# Rank four activation energies by slope

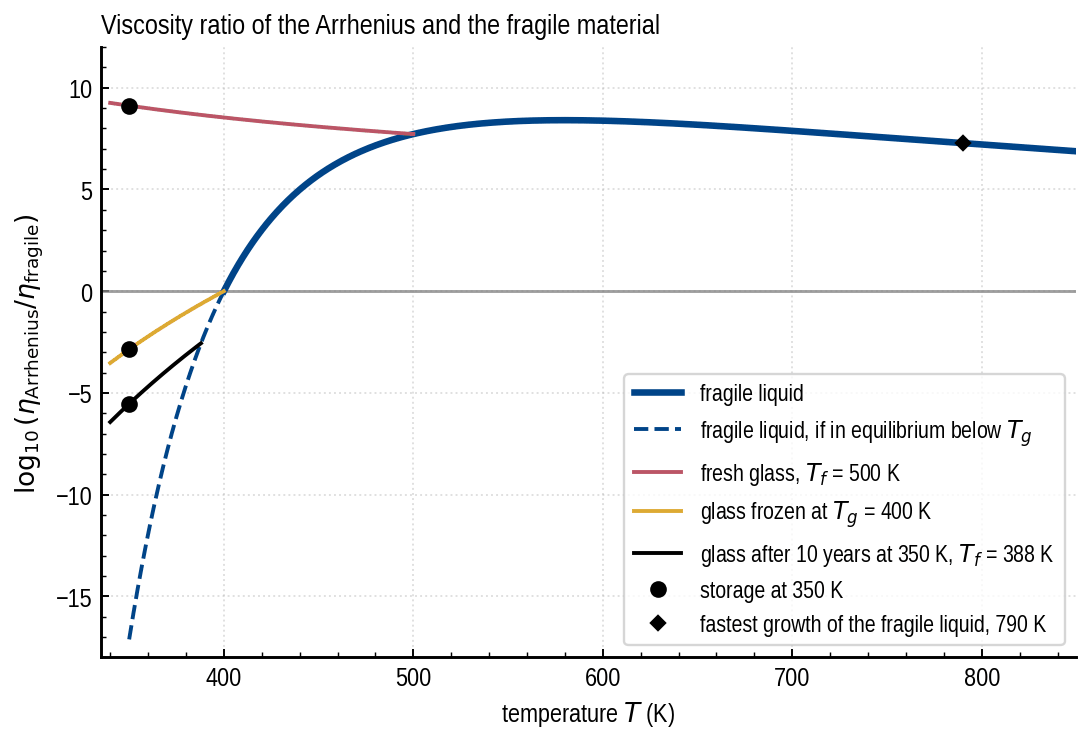

Two model materials share one glass transition, $T_g = 400$ K. One is an Arrhenius liquid with an activation energy of 1.27 eV; the other is fragile. The plot shows the logarithm of their viscosity ratio, calculated from model viscosity laws with round parameters. Each thin solid line is the fragile material as a glass whose structure stays fixed: that of the liquid at the fictive temperature $T_f$.

**Task.** Using only the slopes of the salmon, yellow and black lines, put the three glasses and the Arrhenius liquid in order of activation energy. Then decide which matters more for the fresh glass at 350 K: its activation energy differing from the Arrhenius one, or ten years of ageing.

## Reading the slopes

At fixed structure, each glass has a constant activation energy $E$ in this model. With $E_A$ for the Arrhenius liquid,

$$\log_{10}\frac{\eta_{\rm Arrhenius}}{\eta_{\rm fragile}}=\text{const}+\frac{E_A-E}{k_BT\ln 10}.$$

Equal activation energies would give a horizontal line. Follow each line towards lower temperature: one that climbs has $E<E_A$, and one that falls has $E>E_A$. Two lines fall, and the gap between them widens on cooling, so the lower one has the larger $E$. The order is therefore

salmon < Arrhenius liquid < yellow < black.

The glass made from the fragile liquid can thus have the *smaller* activation energy, if its structure was caught hot enough.

The salmon line also gives a number. From 500 to 350 K it rises by about 1.4 decades, while $1/T$ grows by $8.57\times10^{-4}\ \mathrm{K^{-1}}$:

$$E_A-E\approx\frac{1.4\times1.98\times10^{-4}\ \mathrm{eV/K}}{8.57\times10^{-4}\ \mathrm{K^{-1}}}\approx0.32\ \mathrm{eV}.$$

The fresh glass has $E\approx0.95$ eV.

## Weighing the effects

With the Arrhenius value of $E$, the salmon line would have stayed level from 500 K down, and its dot would sit 1.4 decades lower. Now go from the top dot to the bottom one. Both are at 350 K, so the Arrhenius viscosity cancels and the whole distance is the stiffening of the fragile glass. It covers nearly three of the five-decade grid intervals, about ten times the first effect. Ageing decides which material is more viscous in storage; the activation energy of the fresh glass is a correction.

The hot side has its own scale. Between 400 and 500 K, the blue curve builds up nearly all of the fragile liquid's advantage in flow. From there to 850 K, compare its highest and lowest points: they differ by less than two decades. In that range, the choice of temperature changes the *ratio* only modestly, though each viscosity still falls on heating.